\section*{Collision seam of two bonding fronts}

\subsection*{1. Premises and notation}

\begin{itemize}
\item[(P1)] The interface of the wafer pair is a convex plane region $D$. Each point of $D$ is either unbonded or bonded, and a bonded point stays bonded. A front is a line of zero width between the two states.
\item[(P2)] The bond spreads from every bonded point into the adjoining unbonded area with one speed $V>0$, the same at every place, at every time and in every direction. In particular, $V$ does not depend on the curvature of a front, or on its distance from the rim or from another front.
\item[(P3)] Bonding is triggered at a point $S_1$ of $D$ at time $t=0$, at a point $S_2$ of $D$ at time $t=\tau\ge 0$, and nowhere else. The two points are a distance $d>0$ apart. A trigger at a point already bonded has no effect.
\end{itemize}

The index 1 thus labels the earlier trigger. The \emph{seam} is the set of points of $D$ that the two fronts reach at the same time. Define the lengths
\begin{equation}
c=\frac{d}{2},\qquad a=\frac{V\tau}{2}.
\label{eq:ca}
\end{equation}
Put the origin midway between the triggers, with $S_1=(-c,0)$ and $S_2=(c,0)$. The distances of a point $P=(x,y)$ from them are
\begin{equation}
r_1=\sqrt{(x+c)^2+y^2},\qquad r_2=\sqrt{(x-c)^2+y^2}.
\label{eq:r}
\end{equation}

\subsection*{2. Arrival times}

First let each trigger act alone. By (P2), the bond reaches $P$ along the shortest path in $D$, travelled at speed $V$. By (P1), the straight segment from the trigger to $P$ lies in $D$, so it is that path. The arrival times are
\begin{equation}
t_1=\frac{r_1}{V},\qquad t_2=\tau+\frac{r_2}{V}.
\label{eq:times}
\end{equation}
The fronts are the level lines of these functions: circular arcs of radii $Vt$ and $V(t-\tau)$. Each advances along its unit normal $\mathbf n_i=\nabla r_i$.

Now let both triggers act. No path is shorter than the straight one, so $P$ cannot bond before the smaller of $t_1$ and $t_2$. It remains to show that the straight path of the earlier front is not cut off by the other front. Let $t_1(P)\le t_2(P)$, and let $Q$ lie on the segment $S_1P$ at distance $\ell$ from $P$. Then $r_1(Q)=r_1(P)-\ell$, while the triangle inequality gives $r_2(Q)\ge r_2(P)-\ell$. Hence
\begin{equation}
t_1(Q)-t_2(Q)\le t_1(P)-t_2(P)\le 0 .
\label{eq:ray}
\end{equation}
Front 2 therefore reaches no point of the segment before front 1. The same argument holds with the indices exchanged. The time at which $P$ bonds is consequently
\begin{equation}
T(P)=\min(t_1,t_2).
\label{eq:T}
\end{equation}
On the seam $t_1=t_2$, which by \eqref{eq:times} reads
\begin{equation}
r_1-r_2=V\tau=2a .
\label{eq:seam}
\end{equation}
Front 1 bonds the points with $r_1-r_2<2a$, and front 2 those with $r_1-r_2>2a$.

\subsection*{3. Condition for a collision}

The triangle inequality for $S_1$, $S_2$ and $P$ gives
\begin{equation}
r_1-r_2\le d ,
\label{eq:triangle}
\end{equation}
with equality on the ray $y=0$, $x\ge c$ and nowhere else. Front 1 would reach $S_2$ at time $d/V$. There are three cases.

\begin{itemize}
\item $V\tau>d$. Equation \eqref{eq:seam} contradicts \eqref{eq:triangle} and has no solution. The point $S_2$ is bonded before its trigger acts, and by (P3) no second front forms.
\item $V\tau=d$. Front 1 reaches $S_2$ at the instant of the trigger. No point has $r_1-r_2>2a$, so a second front bonds no area and there is no collision.
\item $V\tau<d$. The point $S_2$ is still unbonded at time $\tau$, and front 2 starts. Along the segment $S_1S_2$ the difference $r_1-r_2$ rises continuously from $-d$ to $d$. It passes through $V\tau$, so the seam is not empty.
\end{itemize}

Two fronts thus start and then collide if and only if
\begin{equation}
V\tau<d,\qquad\text{that is,}\qquad a<c .
\label{eq:cond}
\end{equation}
This condition is taken to hold from here on. It allows the definition
\begin{equation}
b=\sqrt{c^2-a^2}=\frac{1}{2}\sqrt{d^2-V^2\tau^2}>0 .
\label{eq:b}
\end{equation}

\subsection*{4. Shape of the seam}

Subtracting the squares of the distances \eqref{eq:r} gives
\begin{equation}
(r_1-r_2)(r_1+r_2)=4cx .
\label{eq:diff}
\end{equation}

\paragraph{Simultaneous start.} For $\tau=0$ the seam condition is $r_1=r_2$. Since $r_1+r_2>0$, this is equivalent to $x=0$. The seam lies on the perpendicular bisector of $S_1S_2$.

\paragraph{Delayed start.} For $\tau>0$, insert \eqref{eq:seam} into \eqref{eq:diff} to get $r_1+r_2=2cx/a$. The left side is positive, so $x>0$. Adding \eqref{eq:seam} and halving gives
\begin{equation}
r_1=\frac{c}{a}\,x+a .
\label{eq:r1}
\end{equation}
Square this and use \eqref{eq:r}:
\begin{equation}
x^2+2cx+c^2+y^2=\frac{c^2}{a^2}\,x^2+2cx+a^2 .
\end{equation}
The terms $2cx$ cancel, leaving $(c^2-a^2)x^2/a^2-y^2=c^2-a^2$. Division by $b^2$ yields
\begin{equation}
\frac{x^2}{a^2}-\frac{y^2}{b^2}=1,\qquad x>0 .
\label{eq:hyp}
\end{equation}
This is one branch of a hyperbola. Since $a^2+b^2=c^2$, its foci are the two trigger points.

\paragraph{Converse.} Squaring can add solutions, so each point of the branch must be checked against \eqref{eq:seam}. The branch is covered once by
\begin{equation}
x=a\cosh u,\qquad y=b\sinh u,\qquad -\infty<u<\infty .
\label{eq:param}
\end{equation}
With $\sinh^2u=\cosh^2u-1$ and $b^2=c^2-a^2$,
\begin{equation}
(x\pm c)^2+y^2=c^2\cosh^2u\pm2ac\cosh u+a^2=(c\cosh u\pm a)^2 .
\end{equation}
Both brackets on the right are positive because $c>a$. Therefore
\begin{equation}
r_1=c\cosh u+a,\qquad r_2=c\cosh u-a ,
\label{eq:focal}
\end{equation}
and $r_1-r_2=2a$ for every $u$. The mirror branch, with $x<0$, has $r_1-r_2=-2a$ and is not part of the seam. Equations \eqref{eq:param} and \eqref{eq:focal} also hold for $a=0$, where they describe the bisector.

\paragraph{Result.} Under (P1)--(P3) and for $0\le V\tau<d$, the seam is the part within $D$ of the curve
\begin{equation}
\boxed{\;x=a\sqrt{1+\frac{y^2}{b^2}}
=\frac{V\tau}{2}\sqrt{1+\frac{4y^2}{d^2-V^2\tau^2}}\;}
\label{eq:result}
\end{equation}
Its vertex is displaced from the midpoint by $V\tau/2$ towards the later trigger. For $\tau>0$, $x$ grows with $|y|$, so the seam bends around that trigger. At given $d$ the shape depends on speed and delay through the product $V\tau$ alone. For a known delay $\tau>0$, the vertex position gives the speed as $V=2a/\tau$.

\subsection*{5. How the seam forms}

By \eqref{eq:times} and \eqref{eq:focal}, the seam point with parameter $u$ bonds at
\begin{equation}
t(u)=\frac{a+c\cosh u}{V}.
\label{eq:tu}
\end{equation}
The minimum lies at $u=0$. The fronts first touch at the vertex $(a,0)$, at time
\begin{equation}
t_0=\frac{a+c}{V}=\frac{1}{2}\left(\frac{d}{V}+\tau\right).
\label{eq:t0}
\end{equation}
The interval $t_0-\tau=(c-a)/V$ is positive by \eqref{eq:cond}: contact follows the second start.

For $t>t_0$ the two circles cross at two \emph{junctions}, with parameters $\pm u$, which trace out the seam. By symmetry it suffices to follow $u>0$. Let $s$ be the arc length along the seam. From \eqref{eq:param} and \eqref{eq:focal},
\begin{equation}
\Bigl(\frac{ds}{du}\Bigr)^2=a^2\sinh^2u+b^2\cosh^2u
=c^2\sinh^2u+b^2=r_1r_2 .
\label{eq:ds}
\end{equation}
Let $\mathbf e$ be the unit tangent of the seam in the direction of increasing $u$. Since $\mathbf n_i=\nabla r_i$, the projection $\mathbf n_i\cdot\mathbf e$ equals $dr_i/ds$. By \eqref{eq:focal} it is the same for both fronts, and it defines an angle $\beta$ between $0$ and $\pi/2$:
\begin{equation}
\mathbf n_1\cdot\mathbf e=\mathbf n_2\cdot\mathbf e
=\frac{c\sinh u}{\sqrt{c^2\sinh^2u+b^2}}\equiv\sin\beta .
\label{eq:sin}
\end{equation}
Off the $x$ axis the two normals differ, so they lie on opposite sides of $\mathbf e$, each at the angle $\pi/2-\beta$ to it. Each front therefore makes the angle $\beta$ with the seam. The unbonded area ahead of a junction is a wedge of opening $2\beta$, bisected by the seam. From \eqref{eq:sin} and \eqref{eq:param},
\begin{equation}
\tan\beta=\frac{c\sinh u}{b}=\frac{cy}{b^2}.
\label{eq:tan}
\end{equation}
On the seam $r_1=Vt$, so $V=(dr_1/ds)(ds/dt)$. The speed of the junction, $w=ds/dt$, is then
\begin{equation}
w=\frac{V}{\sin\beta}=V\sqrt{1+\frac{b^4}{c^2y^2}} .
\label{eq:w}
\end{equation}
It exceeds $V$ and decreases as $y$ grows. It is unbounded as $y\to0$, where the fronts are tangent to each other and the wedge closes.

\subsection*{6. Triggers at opposite edges of a wafer pair}

Let $D$ be the disc $x^2+y^2\le c^2$. The triggers then lie at the ends of a diameter, and $d$ is the wafer diameter.

\paragraph{Ends of the seam.} On the curve \eqref{eq:param},
\begin{equation}
x^2+y^2=a^2+c^2\sinh^2u .
\end{equation}
This increases with $|u|$ and reaches $c^2$ at $u=\pm u_e$, where $\sinh u_e=b/c$. The seam is thus a single arc with end points $(x_e,\pm y_e)$,
\begin{equation}
x_e=\frac{a}{c}\sqrt{c^2+b^2},\qquad y_e=\frac{b^2}{c}.
\label{eq:ends}
\end{equation}
Inserting $y_e$ into \eqref{eq:tan} gives $\tan\beta=1$. For every delay allowed by \eqref{eq:cond}, the fronts meet at the rim at a right angle, and the junction arrives there with speed $V\sqrt{2}$. By \eqref{eq:tu} it arrives at
\begin{equation}
t_e=\frac{a+\sqrt{c^2+b^2}}{V}
=\frac{1}{2}\left(\tau+\frac{\sqrt{2d^2-V^2\tau^2}}{V}\right).
\label{eq:te}
\end{equation}

\paragraph{Completion time.} The seam ends are the last points to bond. To prove this, note that points with $T<\tau$ bond before $t_e$, because $\tau<t_0<t_e$. For any other point, \eqref{eq:T} gives $r_1\ge VT$ and $r_2\ge V(T-\tau)\ge0$. Hence, within the disc,
\begin{equation}
V^2T^2+V^2(T-\tau)^2\le r_1^2+r_2^2=2(x^2+y^2)+2c^2\le d^2 .
\label{eq:bound}
\end{equation}
The first inequality becomes an equality on the seam, the second on the rim. Both do so at the seam ends, where $T=t_e$. The left side increases with $T$ for $T\ge\tau$, so $T\le t_e$ throughout $D$.

Differentiating \eqref{eq:te},
\begin{equation}
\frac{dt_e}{d\tau}=\frac{1}{2}\left(1-\frac{V\tau}{\sqrt{2d^2-V^2\tau^2}}\right)>0
\qquad\text{for }V\tau<d .
\end{equation}
The completion time rises from $d/(V\sqrt{2})$ at $\tau=0$ towards $d/V$ as $V\tau\to d$. The latter is the time a single front needs to cross the wafer.

\paragraph{No enclosed pocket.} Take a point that is unbonded at time $t$, so that $T>t$. Move from it parallel to the $y$ axis, away from the $x$ axis. Both $r_1$ and $r_2$ increase, and so does $T$. The whole path up to the rim is therefore unbonded. Under (P1)--(P3), the two fronts enclose no unbonded island at any time.

\paragraph{Length and areas.} By \eqref{eq:ds} and \eqref{eq:focal}, the length of the seam is
\begin{equation}
L=2\int_0^{u_e}\sqrt{c^2\cosh^2u-a^2}\;du .
\label{eq:L}
\end{equation}
Front 2 bonds the area between the seam and the rim, for $|y|\le y_e$:
\begin{equation}
A_2=\int_{-y_e}^{y_e}\sqrt{c^2-y^2}\;dy-ab\int_{-u_e}^{u_e}\cosh^2u\;du .
\end{equation}
The first term equals $x_ey_e+c^2\arcsin(y_e/c)$. The second equals $ab\,(u_e+\sinh u_e\cosh u_e)=ab\,u_e+x_ey_e$. The products $x_ey_e$ cancel, and
\begin{equation}
A_2=c^2\arcsin\frac{b^2}{c^2}-ab\,\operatorname{arsinh}\frac{b}{c}.
\label{eq:area}
\end{equation}
For $\tau=0$ this is half the disc, $\pi c^2/2$. It tends to zero as $V\tau\to d$.

\subsection*{7. Numerical illustration}

An oxide-bonded wafer pair of diameter $d=200$~mm is modelled as a full disc obeying (P1)--(P3). It is triggered at two opposite edges with a delay $\tau=3$~s. The front speed $V=20$~mm/s is an assumed parameter, so the results are those of the model.

The head start is $V\tau=60$~mm, less than $d$, so \eqref{eq:cond} holds. The limiting delay is $d/V=10.0$~s. Equations \eqref{eq:ca} and \eqref{eq:b} give $c=100$~mm, $a=30.0$~mm and $b=95.4$~mm. The table follows one junction from first contact to the rim, using \eqref{eq:result}, \eqref{eq:tu}, \eqref{eq:tan}, \eqref{eq:w} and \eqref{eq:ends}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Point & $y$ (mm) & $x$ (mm) & $t$ (s) & $2\beta$ (degrees) & $w$ (mm/s)\\
\hline
Vertex & 0 & 30.0 & 6.50 & 0 & unbounded\\
$y=y_e/2$ & 45.5 & 33.2 & 7.04 & 53.1 & 44.7\\
Rim & 91.0 & 41.5 & 8.41 & 90.0 & 28.3\\
\hline
\end{tabular}
\end{center}

The seam bows by $x_e-a=11.5$~mm between its vertex and its ends. Its length \eqref{eq:L} is $L=183.8$~mm, against a chord $2y_e=182.0$~mm. By \eqref{eq:area}, the later front bonds $A_2=90.0$~cm$^2$, which is 28.7\,\% of the interface. The seam forms within $t_e-t_0=1.91$~s. The pair is fully bonded at $t_e=8.41$~s, compared with 7.07~s for simultaneous triggers and 10.0~s for a single trigger.

A longer delay postpones both the first contact $t_0$ and the completion $t_e$, but shortens the interval between them, in which the seam forms. The figure plots \eqref{eq:t0} and \eqref{eq:te} against $\tau$ for $d=200$~mm and $V=20$~mm/s, with the example $\tau=3$~s marked. The interval shrinks from 2.07~s for simultaneous triggers to zero at the limiting delay, where both curves reach the single-front time $d/V=10.0$~s.

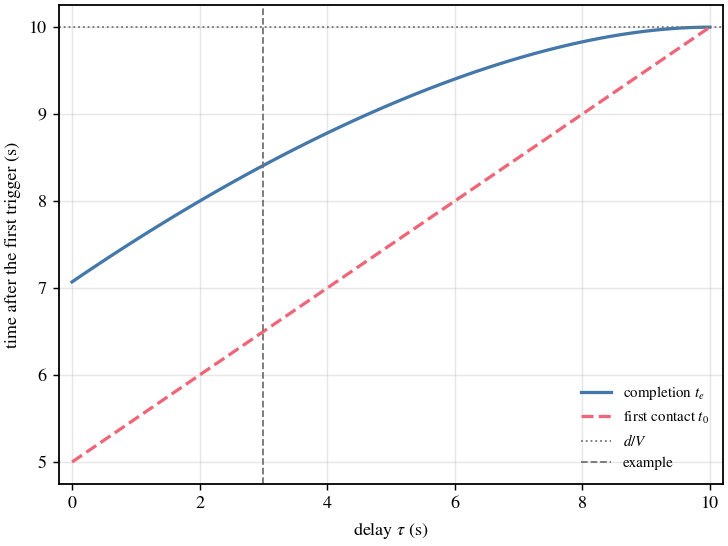

